\section*{Two mixing weights from the bond energy of CO}

I have four bond energies of carbon monoxide at each of two bond lengths, and I want the two mixing weights of the double hybrid that produced one of them. The numbers are made for this exercise and rounded to 0.01 eV, as an output table would be. The bond energy at length $R$ is
\begin{equation}
D(R)=E(\mathrm{C})+E(\mathrm{O})-E(\mathrm{CO};R),
\end{equation}
without vibrational energy, so a positive $D$ means that the molecule lies below the separated atoms.

\begin{center}
\begin{tabular}{lcc}
bond energy in eV & $R=1.13$ \AA{} (A) & $R=1.50$ \AA{} (B)\\ \hline
$S$: semilocal exchange and correlation & 11.66 & 7.83\\
$H$: exact exchange, semilocal correlation & 9.25 & 4.21\\
$P$: semilocal exchange, MP2 correlation & 14.19 & 12.93\\
$D$: double hybrid, weights unknown & 11.01 & 7.51
\end{tabular}
\end{center}

The semilocal functional is PBE. Each species has one set of orbitals and orbital energies, those of the double hybrid, and all four rows are evaluated on that set. The double hybrid has the form
\begin{equation}
E_{xc}=a_xE_x^{\mathrm{HF}}+(1-a_x)E_x[n]+a_cE_c^{\mathrm{MP2}}+(1-a_c)E_c[n],
\label{dh}
\end{equation}
where $n$ stands for the spin densities and $0\le a_x,a_c\le1$.

\textbf{Problem.} (i) Find $a_x$ and $a_c$ from the table without assuming a relation between them. (ii) Find how the rounding of all eight entries carries through. (iii) Decide which one-parameter relation, $a_c=a_x^2$ or $a_c=a_x^3$, the data admit. (iv) Use the admitted relation to narrow the weights and name the functional.

\subsection*{Free inversion}

The orbitals are common to the four rows, so the kinetic, nuclear and Hartree energies are common too. Equation \eqref{dh} is linear in the weights. With
\begin{equation}
X=H-S,\qquad C=P-S,\qquad y=D-S,
\end{equation}
each bond length gives one linear equation:
\begin{equation}
a_xX_A+a_cC_A=y_A,\qquad a_xX_B+a_cC_B=y_B .
\label{lin}
\end{equation}
From the table I get $X_A=-2.41$, $C_A=2.53$, $y_A=-0.65$ and $X_B=-3.62$, $C_B=5.10$, $y_B=-0.32$, all in eV. In this data set exact exchange weakens the bond and MP2 correlation strengthens it. The determinant is
\begin{equation}
J=X_AC_B-C_AX_B,
\end{equation}
and Cramer's rule gives
\begin{equation}
a_x=\frac{y_AC_B-C_Ay_B}{J},\qquad a_c=\frac{X_Ay_B-X_By_A}{J}.
\label{cramer}
\end{equation}
The result is $a_x=0.800$ and $a_c=0.505$.

\subsection*{Errors of the free inversion}

Let $e$ be a printed entry minus its unrounded value, with $|e|\le h$ and $h=0.005$ eV. The unrounded entries satisfy \eqref{lin} with the true weights. If I insert the printed entries and keep the true weights, a residual is left at each bond length:
\begin{equation}
r=y-a_xX-a_cC=e_D-(1-a_x-a_c)e_S-a_xe_H-a_ce_P .
\label{res}
\end{equation}
The entry $S$ enters $X$, $C$ and $y$ together, which is why its error carries the weight $1-a_x-a_c$. For non-negative weights with sum $s=a_x+a_c$, the largest residual is
\begin{equation}
\rho=h\,(1+|1-s|+s)=2h\max(1,s).
\label{rho}
\end{equation}
The printed data give the fitted weights, and subtracting the two linear systems gives the errors of the weights:
\begin{equation}
\delta a_x=\frac{C_Br_A-C_Ar_B}{J},\qquad
\delta a_c=\frac{X_Ar_B-X_Br_A}{J}.
\label{prop}
\end{equation}
To first order in $h$ I may evaluate $\rho$ at the fitted weights. The bounds are then
\begin{equation}
|\delta a_x|\le\rho\,\frac{|C_A|+|C_B|}{|J|},\qquad
|\delta a_c|\le\rho\,\frac{|X_A|+|X_B|}{|J|},
\end{equation}
which come to 0.032 for $a_x$ and 0.025 for $a_c$.

If the eight rounding errors are independent and uniform on $[-h,h]$, each has the variance $h^2/3$, and \eqref{res} gives
\begin{equation}
\sigma_r^2=\frac{h^2}{3}\left[1+(1-s)^2+a_x^2+a_c^2\right].
\end{equation}
The standard deviations follow from \eqref{prop}:
\begin{equation}
\sigma(a_x)=\sigma_r\frac{\sqrt{C_A^2+C_B^2}}{|J|},\qquad
\sigma(a_c)=\sigma_r\frac{\sqrt{X_A^2+X_B^2}}{|J|}.
\end{equation}
They are 0.0074 and 0.0057. The same equations give the correlation coefficient
\begin{equation}
c=-\frac{X_AC_A+X_BC_B}{\sqrt{(X_A^2+X_B^2)(C_A^2+C_B^2)}},
\end{equation}
with the value 0.992. It is positive because $X$ and $C$ have opposite signs at both lengths: too much exact exchange in the fit is compensated by too much MP2. I now derive the two candidate relations between the weights.

\subsection*{Where a one-parameter relation comes from}

I scale the electron repulsion $W$ by $\lambda$, with $0<\lambda\le1$, and define
\begin{equation}
F^\lambda[n]=\min_{\Psi\to n}\langle\Psi|T+\lambda W|\Psi\rangle
=T_s[n]+\lambda(E_H[n]+E_x[n])+E_c^\lambda[n].
\end{equation}
Uniform scaling is defined by $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$. A wave function scaled in the same way has its kinetic energy multiplied by $\gamma^2$ and its repulsion by $\gamma$. With $\gamma=1/\lambda$,
\begin{equation}
\langle\Psi|T+\lambda W|\Psi\rangle
=\lambda^2\langle\Psi_{1/\lambda}|T+W|\Psi_{1/\lambda}\rangle ,
\end{equation}
so $F^\lambda[n]=\lambda^2F^1[n_{1/\lambda}]$. The terms $T_s$ and $\lambda(E_H+E_x)$ obey the same rule, and subtracting them leaves
\begin{equation}
E_c^\lambda[n]=\lambda^2E_c[n_{1/\lambda}].
\label{scal}
\end{equation}

The ground-state energy in an external potential $V$ is the minimum over $\Psi$ of $\langle\Psi|T+V+\lambda W|\Psi\rangle$ plus the complement
\begin{equation}
F^1[n]-F^\lambda[n]=(1-\lambda)(E_H[n]+E_x[n])+E_c[n]-\lambda^2E_c[n_{1/\lambda}].
\end{equation}
I first restrict $\Psi$ to one determinant. This gives the fraction $\lambda$ of exact exchange and fixes the orbitals. The remaining perturbation is $\lambda$ times the difference between $W$ and its Hartree--Fock mean field. Its matrix elements with single excitations vanish, so the first-order wave function holds double excitations. A one-electron operator has no matrix element between the determinant and a double excitation, hence the density doesn't change in first order and the curvature of the complement adds nothing in second order. The second-order energy is $\lambda^2E_c^{\mathrm{MP2}}$, where
\begin{equation}
E_c^{\mathrm{MP2}}=-\frac14\sum_{ijab}\frac{|\langle ij||ab\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}
\end{equation}
is built from the spin orbitals $i,j$ (occupied) and $a,b$ (unoccupied) of the hybrid and their energies. I assume positive denominators. Altogether,
\begin{equation}
E_{xc}=\lambda E_x^{\mathrm{HF}}+(1-\lambda)E_x[n]+E_c[n]-\lambda^2E_c[n_{1/\lambda}]+\lambda^2E_c^{\mathrm{MP2}}.
\label{ds}
\end{equation}
So $a_x=\lambda$, and $a_c$ depends on how I model $E_c[n_{1/\lambda}]$.

\emph{No scaling.} Setting $E_c[n_{1/\lambda}]\approx E_c[n]$ in \eqref{ds} gives $a_c=\lambda^2$.

\emph{Linear scaling.} At $\lambda=1$ the scaled functional is $E_c[n]$. For $\lambda\to0$ the density $n_{1/\lambda}$ goes to the high-density limit, where, for a finite system with a nondegenerate noninteracting ground state, the correlation energy tends to the second-order G\"orling--Levy energy. I model this end by $E_c^{\mathrm{MP2}}$, for the open-shell atoms as well, and join the ends by a straight line:
\begin{equation}
E_c[n_{1/\lambda}]\approx(1-\lambda)E_c^{\mathrm{MP2}}+\lambda E_c[n].
\label{ls}
\end{equation}
In \eqref{ds} the MP2 coefficient becomes $\lambda^2-\lambda^2(1-\lambda)=\lambda^3$ and the semilocal one $1-\lambda^3$. Therefore
\begin{equation}
a_c=a_x^3 .
\label{cube}
\end{equation}
Two factors of $\lambda$ come from second-order perturbation theory and the third from the slope of the interpolation.

\subsection*{Which relation do the data admit?}

I test the quadratic relation at length A. Completing the square gives
\begin{equation}
\lambda X_A+\lambda^2C_A=C_A\left(\lambda+\frac{X_A}{2C_A}\right)^2-\frac{X_A^2}{4C_A}\ge-\frac{X_A^2}{4C_A}.
\end{equation}
The smallest $y_A$ within reach is −0.574 eV, but the table has -0.65 eV. The gap is 0.076 eV. Since $\lambda+\lambda^2\le2$, equation \eqref{rho} allows a residual of at most $4h=0.02$ eV. The gap is larger, so no $\lambda$ between 0 and 1 saves the quadratic relation.

For the cubic relation I form $q=a_c-a_x^3$ from the free inversion. To first order $\delta q=\delta a_c-3a_x^2\delta a_x$, and \eqref{prop} gives
\begin{equation}
|\delta q|\le\rho\,\frac{|X_B+3a_x^2C_B|+|X_A+3a_x^2C_A|}{|J|}.
\end{equation}
I find $q=-0.0067$ with a bound of 0.036. The cubic relation survives.

The quadratic and cubic relations are compared in the figure with the two straight lines that \eqref{lin} gives for the printed bond energies at $R=1.13$ \AA{} (A) and $R=1.50$ \AA{} (B). The quadratic curve stays above line A and never meets it. The cubic curve passes close to the crossing of the two lines, which is the free inversion at $a_x=0.800$ and $a_c=0.505$.

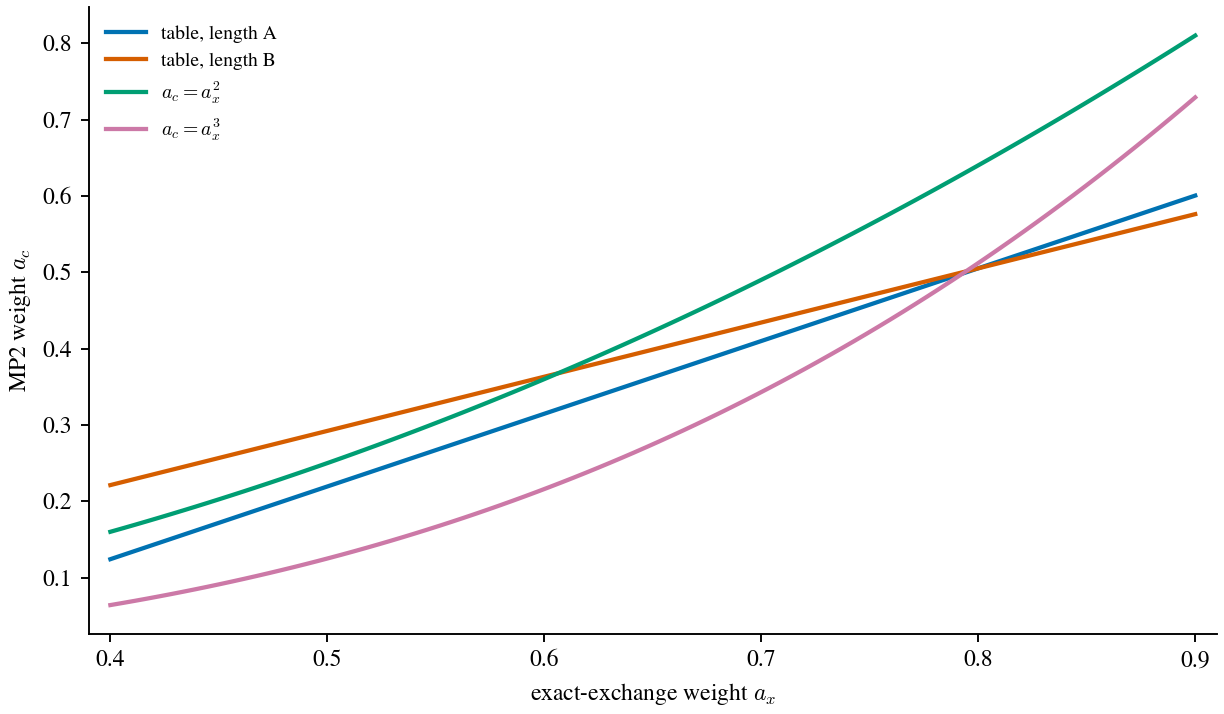

\subsection*{One parameter, two branches}

With \eqref{cube} each bond length by itself gives an equation for $\lambda$,
\begin{equation}
\lambda X+\lambda^3C=y .
\label{cub}
\end{equation}
For $X<0<C$ the left side falls until $\lambda=\mu$ and rises afterwards, with
\begin{equation}
\mu=\sqrt{\frac{-X}{3C}},\qquad m=2C\mu^3,
\end{equation}
where $-m$ is the minimum. I substitute $\lambda=2\mu\cos t$ and use $4\cos^3t-3\cos t=\cos3t$, which turns \eqref{cub} into $m\cos3t=y$. For $-m<y<0$ there are two positive solutions,
\begin{equation}
\lambda_>=2\mu\cos\frac{\theta}{3},\qquad
\lambda_<=2\mu\cos\left(\frac{\theta}{3}-\frac{2\pi}{3}\right),\qquad
\theta=\arccos\frac ym .
\end{equation}
One bond energy thus leaves two candidates:
\begin{center}
\begin{tabular}{lccc}
length & $\mu$ & $\lambda_<$ & $\lambda_>$\\ \hline
A & 0.563 & 0.297 & 0.7928\\
B & 0.486 & 0.0894 & 0.7942
\end{tabular}
\end{center}
The upper branches lie close together and the lower ones don't. The error of a root follows by differentiating \eqref{cub}:
\begin{equation}
\delta\lambda=\frac{r}{X+3\lambda^2C}=\frac{r}{3C(\lambda^2-\mu^2)}.
\label{dl}
\end{equation}
This first-order error diverges at $\lambda=\mu$, where the bond energy is stationary in $\lambda$. On the upper branch the denominator is 2.36 eV at A and 6.03 eV at B, so the longer bond fixes $\lambda$ more sharply.

\subsection*{The interval without linearisation}

A value of $\lambda$ is compatible with one column of the table if
\begin{equation}
|y-\lambda X-\lambda^3C|\le2h\max(1,\lambda+\lambda^3).
\label{feas}
\end{equation}
Let $\lambda_1=0.682$ be the root of $\lambda+\lambda^3=1$. It lies above $\mu$ at both lengths. Between $\mu$ and $\lambda_1$ the residual decreases with $\lambda$, and at $\lambda_1$ it still exceeds $2h$, so this stretch is excluded. Two pieces remain for each column.

Below $\mu$ the limits solve $\lambda X+\lambda^3C=y\pm2h$. Column A allows values from 0.292 upward on this branch, and column B values up to 0.0923. These pieces don't meet. A lower piece of one column can't meet the upper piece of the other either, since they lie on opposite sides of $\lambda_1$.

Above $\lambda_1$ the right side of \eqref{feas} is $2h(\lambda+\lambda^3)$, and the limits solve cubic equations of the old form with shifted coefficients:
\begin{equation}
(X\pm2h)\lambda+(C\pm2h)\lambda^3=y .
\end{equation}
The upper sign gives the lower limit. It is reached when the unrounded entries are $S-h$, $H+h$, $P+h$ and $D-h$; reversing all four signs gives the upper limit. I obtain
\begin{center}
\begin{tabular}{lcc}
column & lower limit of $\lambda$ & upper limit of $\lambda$\\ \hline
A & 0.7873 & 0.7982\\
B & 0.7921 & 0.7964
\end{tabular}
\end{center}
The interval of B lies inside that of A, so it is the joint result. Its half-width is 0.0021, and \eqref{dl} with $r=\rho$ gives 0.0021. The free inversion had a bound of 0.032 on $a_x$, so the cubic relation has narrowed it. Cubing the limits puts $a_c$ between 0.4970 and 0.5051.

\subsection*{Naming the functional}

I compare three functionals of the form \eqref{dh} that have PBE as semilocal part and satisfy \eqref{cube}. PBE0-DH sets $a_x=1/2$, hence $a_c=1/8$ and a semilocal correlation weight of $7/8$. PBE-QIDH sets $a_c=1/3$, hence $a_x=3^{-1/3}=0.6934$ and a semilocal correlation weight of $2/3$. PBE0-2 sets $a_c=1/2$, hence
\begin{equation}
a_x=2^{-1/3}=0.7937,
\end{equation}
and a semilocal correlation weight of $1/2$.

For PBE0-DH the residual at A is $y_A-X_A/2-C_A/8=0.239$ eV. Here $s=5/8$, so rounding permits at most $2h=0.01$ eV, and PBE0-DH is excluded. The exchange weight of PBE-QIDH lies below the joint interval, so PBE-QIDH is excluded too. The exchange weight of PBE0-2 lies inside the joint interval. Its bond energies, computed from the printed components, are
\begin{equation}
S+2^{-1/3}X+\tfrac12C=
\begin{cases}
11.012\ \mathrm{eV} & \text{at A},\\
7.507\ \mathrm{eV} & \text{at B},
\end{cases}
\end{equation}
and both differ from the last row of the table by less than $h$. Of the three candidates, the data select PBE0-2.